# Hooke's atom at k = 1/100: response to screening, stiffening and a field

Two electrons in an isotropic harmonic well have the nonrelativistic Hamiltonian

$$H=\sum_{i=1}^{2}\left(-\tfrac12\nabla_i^2+\tfrac12kr_i^2\right)+\frac{\lambda}{r_{12}}$$

in atomic units, with energies in hartree (Ha) and lengths in bohr. We take the singlet ground state, with $k=1/100$ and $\lambda=1$ as the reference point.

**Question.** In which direction, and by how much, do the energy and the Kohn–Sham quantities move when we screen the repulsion, stiffen the spring or apply a uniform field?

## Reference solution

### Wavefunction

Define $\omega=\sqrt k$, $\mathbf x_i=\sqrt\omega\,\mathbf r_i$ and $s=|\mathbf x_1-\mathbf x_2|$. The centre of mass separates as an oscillator of energy $3\omega/2$. With $\Psi\propto e^{-(x_1^2+x_2^2)/2}P(s)$ and $E=\omega(\eta+3/2)$, the relative motion obeys

$$-P''-\frac2sP'+sP'+\frac gsP=\left(\eta-\tfrac32\right)P,\qquad g=\frac{\lambda}{\sqrt\omega}.$$

At the reference point $g=\sqrt{10}$, and substitution confirms Taut's solution

$$P=1+\tfrac{\sqrt{10}}2s+\tfrac12s^2,\qquad \eta=\tfrac72 .$$

It has no node, so it is the ground state, with $E=1/2$. Writing $P^2=\sum_mc_ms^m$ gives the moments

$$\langle s^j\rangle=\frac1Z\sum_mc_mM_{m+j},\qquad Z=\sum_mc_mM_m,$$

$$M_m=\int_0^\infty s^{m+2}e^{-s^2/2}\,ds=2^{(m+1)/2}\,\Gamma\!\left(\tfrac{m+3}2\right).$$

### Density and potential

Integrating out one electron gives, with $x=\sqrt\omega\,r$,

$$n=\frac{\sqrt2\,\omega^{3/2}}{\pi Z}e^{-x^2}G(x),\qquad G=\frac1{\sqrt\pi\,x}\int_0^\infty sP^2\left[e^{-(s-x)^2}-e^{-(s+x)^2}\right]ds .$$

For Taut's polynomial,

$$16G=4x^4+76x^2+115+\sqrt{10}\left[\left(8x^3+40x+\frac{14}x\right)\operatorname{erf}x+\frac{8x^2+36}{\sqrt\pi}e^{-x^2}\right].$$

Both electrons occupy the Kohn–Sham orbital $\varphi=\sqrt{n/2}$, with eigenvalue $\varepsilon$, so the potential is $v_s=\varepsilon+\nabla^2\varphi/(2\varphi)$. Subtracting $kr^2/2$ leaves the Hartree, exchange and correlation part:

$$v_{Hxc}=\varepsilon-\tfrac32\omega+\omega\left[\frac{G''}{4G}-\frac{G'^2}{8G^2}+\left(\frac1x-x\right)\frac{G'}{2G}\right].$$

We require $v_{Hxc}\to0$ at infinity. Since $G$ grows as $x^4$, the bracket tends to $-2$, and $\varepsilon=7\omega/2=7/20$. This agrees with the ionisation-energy theorem, $\varepsilon=E-3\omega/2=\omega\eta$, which we also use at other $k$ and $\lambda$.

For a doubly occupied orbital, exchange cancels half of the Hartree potential $v_H(r)=\int n(r')\,d^3r'/\max(r,r')$. The correlation potential is therefore $v_c=v_{Hxc}-v_H/2$. At $x$ = 1, 2 and 3 it equals −0.0251, −0.0151 and −0.00352 Ha.

### Energy components

With $\langle r^2\rangle$ the mean square radius per electron, the external, repulsion and kinetic energies are

$$V_{ext}=k\langle r^2\rangle=\frac\omega4\left(3+\langle s^2\rangle\right),\qquad V_{ee}=\lambda\sqrt\omega\,\langle s^{-1}\rangle,\qquad T=E-V_{ext}-V_{ee}.$$

The Hartree energy $U$ follows from the Fourier transform of the density, a product of centre-of-mass and relative factors. At wavenumber $\sqrt\omega\,q$,

$$\tilde n(q)=\frac2Ze^{-q^2/8}\sum_mc_mM_m\,{}_1F_1\!\left(\tfrac{m+3}2;\tfrac32;-\tfrac{q^2}8\right),\qquad U=\frac{\sqrt\omega}\pi\int_0^\infty\tilde n^2\,dq .$$

The Kohn–Sham kinetic, exchange, kinetic correlation and correlation energies are

$$T_s=\int\frac{|\nabla n|^2}{8n}\,d^3r,\quad E_x=-\frac U2,\quad T_c=T-T_s,\quad E_c=V_{ee}+T_c-U-E_x .$$

| Component | Value (Ha) |
|---|---|
| $V_{ext}$ | 0.2087 |
| $V_{ee}$ | 0.1653 |
| $T_s$ | 0.1096 |
| $U$ | 0.4219 |
| $E_x$ | −0.2110 |
| $E_c$ | −0.0292 |
| $T_c$ | 0.0164 |

### Solving at neighbouring parameters

For changes 1 and 2 we obtain $\eta(g)$ by the Rayleigh–Ritz method, with $P$ spanned by $s^0,\dots,s^5$. The overlap and Hamiltonian matrices are

$$S_{ij}=M_{i+j},\qquad H_{ij}=\tfrac32M_{i+j}+ij\,M_{i+j-2}+gM_{i+j-1},$$

and $\eta$ is the lowest generalised eigenvalue. Eight basis functions reproduce the resulting shifts of $\varepsilon$ to one part in a thousand.

## Change 1: screen the repulsion

Lower $\lambda$ from 1 to 0.9 at fixed $k$.

**Reasoning.** The Hellmann–Feynman theorem gives $\partial_\lambda E=V_{ee}/\lambda>0$, so the energy falls. As a minimum over functions linear in $\lambda$, $E$ is concave and lies below its tangent. It therefore falls by at least $V_{ee}|\Delta\lambda|$, with $V_{ee}$ taken at the reference point. The one-electron energy is unaffected, so $\Delta\varepsilon=\Delta E$.

The virial theorem, $2T=2V_{ext}-V_{ee}$, gives

$$V_{ext}=\tfrac12E-\tfrac14\lambda\,\partial_\lambda E,\qquad \partial_\lambda V_{ext}=\tfrac14\left(\partial_\lambda E-\lambda\,\partial_\lambda^2E\right)>0 .$$

Screening thus contracts the cloud, and $V_{ext}$ falls by at least $V_{ee}|\Delta\lambda|/4$. Equivalently, $\langle s^2\rangle$ increases with $g$.

**Calculation.** The Ritz eigenvalue and its numerical derivative give shifts that satisfy both bounds:

| Shift | Predicted upper bound (Ha) | Calculated (Ha) |
|---|---|---|
| $\Delta E=\Delta\varepsilon$ | −0.01653 | −0.01677 |
| $\Delta V_{ext}$ | −0.00413 | −0.00534 |

The mean square radius decreases by 2.6 %.

The repulsion strength $\lambda$ covers the whole range from 0 to 1 in the plot, at fixed $k=1/100$, and both calculated shifts stay below their predicted upper bounds for every $\lambda<1$. The bound on $\Delta E$ is the tangent at $\lambda=1$ and is close for weak screening, whereas $\Delta V_{ext}$ departs from its bound already at first order in $\Delta\lambda$. With the repulsion switched off, $\Delta E$ reaches −0.200 Ha against a bound of −0.165 Ha, and $\Delta V_{ext}$ reaches −0.0587 Ha against −0.0413 Ha.

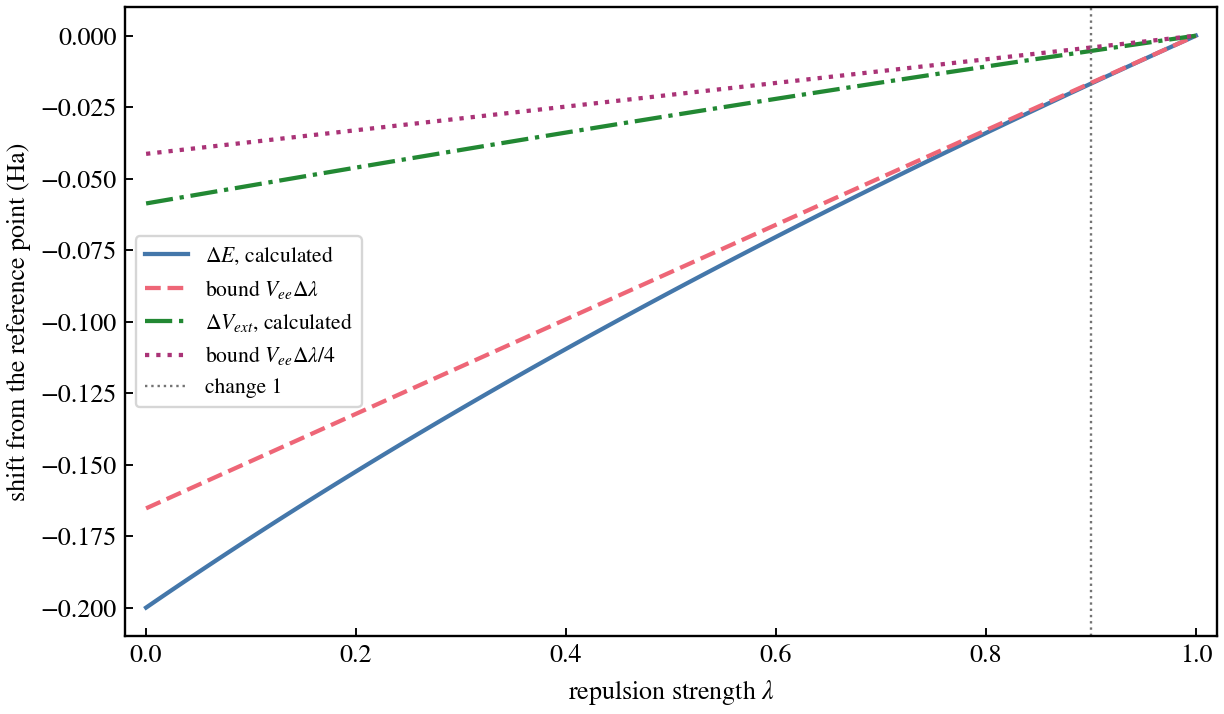

## Change 2: stiffen the spring slightly

Raise $k$ from $1/100$ to 0.011 at $\lambda=1$.

**Reasoning.** In $\varepsilon=\omega\,\eta(g)$ the prefactor rises while $g$ falls. Using $d\eta/dg=\langle s^{-1}\rangle$,

$$\frac{\partial\ln\varepsilon}{\partial\ln k}=\frac12-\frac{V_{ee}}{4\varepsilon}.$$

This exponent is 0.382: positive, but below the value $1/2$ for noninteracting electrons. Because $\varepsilon$ equals the ground-state energy of the relative motion, whose Hamiltonian is linear in $k$, it is concave in $k$. We predict a rise of at most the tangent value, 0.01337 Ha.

**Calculation.** At the new coupling, $g$ = 3.088, the Ritz eigenvalue gives $\Delta\varepsilon$ = 0.01299 Ha, below the tangent value as predicted.

## Change 3: stiffen the spring to k = 1/4

**Reasoning.** Now $\omega$ grows fivefold and $g$ drops to $\sqrt2$. By change 1, $\langle s^2\rangle$ decreases. The root-mean-square radius therefore shrinks by a factor $\gamma>\sqrt5$.

Approximate the new density by the uniformly compressed one, $n_\gamma(\mathbf r)=\gamma^3n(\gamma\mathbf r)$. The Levy–Perdew scaling relations are

$$T_s[n_\gamma]=\gamma^2T_s,\qquad E_x[n_\gamma]=\gamma E_x,\qquad \frac{dE_c[n_\gamma]}{d\ln\gamma}=E_c[n_\gamma]+T_c[n_\gamma].$$

At the reference point $E_c+T_c$ = −0.0128 Ha, which is negative. Holding this slope constant as a second approximation gives

$$\Delta E_c\approx(E_c+T_c)\ln\gamma\approx-\Delta T_c .$$

We predict that $T_s$, $|E_x|$, $|E_c|$ and $T_c$ all grow. The ratio $E_c/E_x$ should fall, because $|E_c+T_c|<|E_c|$ and $\ln\gamma<\gamma-1$.

**Calculation.** At $g=\sqrt2$ the ground state is $P=1+s/\sqrt2$ with $\eta=5/2$. Hence $E=2$, $\varepsilon=2-3/4=5/4$, and

$$G=\frac74+\frac{x^2}2+\sqrt2\left[\left(x+\frac1{2x}\right)\operatorname{erf}x+\frac{e^{-x^2}}{\sqrt\pi}\right].$$

The two values of $\langle r^2\rangle$ give $\gamma$ = 2.42. The scaling estimates use this single number from the new state, while the last column uses its full density and wavefunction.

| Component | Scaling estimate (Ha) | Calculated at $k=1/4$ (Ha) |
|---|---|---|
| $T_s$ | 0.644 | 0.635 |
| $E_x$ | −0.511 | −0.515 |
| $E_c$ | −0.0406 | −0.0385 |
| $T_c$ | 0.0278 | 0.0292 |

All four predicted signs hold. The estimates differ from the calculated values by 1.3 % for $T_s$, 0.74 % for $E_x$, 5.4 % for $E_c$ and 4.8 % for $T_c$. The ratio $E_c/E_x$ falls from 0.139 to 0.0748.

## Change 4: apply a uniform field

Return to the reference point and add $Fz$ to each electron's potential energy, with a field $F$ = 0.002 atomic units along $z$.

**Reasoning.** Completing the square,

$$\tfrac12kr^2+Fz=\tfrac12k\left|\mathbf r+\frac Fk\hat{\mathbf z}\right|^2-\frac{F^2}{2k}.$$

The repulsion is translation invariant, so $\Psi$, $n$ and $v_{Hxc}$ move rigidly by $-F/k$ along $z$. The components $T_s$, $U$, $E_x$, $E_c$ and $T_c$ stay fixed, while $\Delta E=-F^2/k$ and $\Delta\varepsilon=-F^2/(2k)$. The polarisability is $\alpha=2/k$.

If $v_{Hxc}$ is instead frozen in place, the orbital responds with a polarisability $\alpha_s$ for the pair. Insert the trial correction $-bFz\varphi$ into Hylleraas's variational principle. The second-order energy per electron is then at most $F^2(b^2/2-2b\langle z^2\rangle)$, where $\langle z^2\rangle=V_{ext}/(3k)$. Minimising over $b$ gives

$$\alpha_s\ge8\langle z^2\rangle^2,\qquad \frac{\alpha_s}{\alpha}\ge\left(\frac{2V_{ext}}{3\omega}\right)^2 .$$

By change 1, $V_{ext}$ exceeds its noninteracting value $3\omega/2$, so freezing the potential overestimates the response.

**Calculation.** The cloud moves by −0.200 bohr, with $\Delta E$ = −4.00 × 10⁻⁴ Ha and $\Delta\varepsilon$ = −2.00 × 10⁻⁴ Ha. In atomic units $\alpha$ = 200, whereas $\alpha_s$ is at least 387. The displacement of $v_{Hxc}$ therefore reduces the linear induced dipole by a factor of at least 1.94.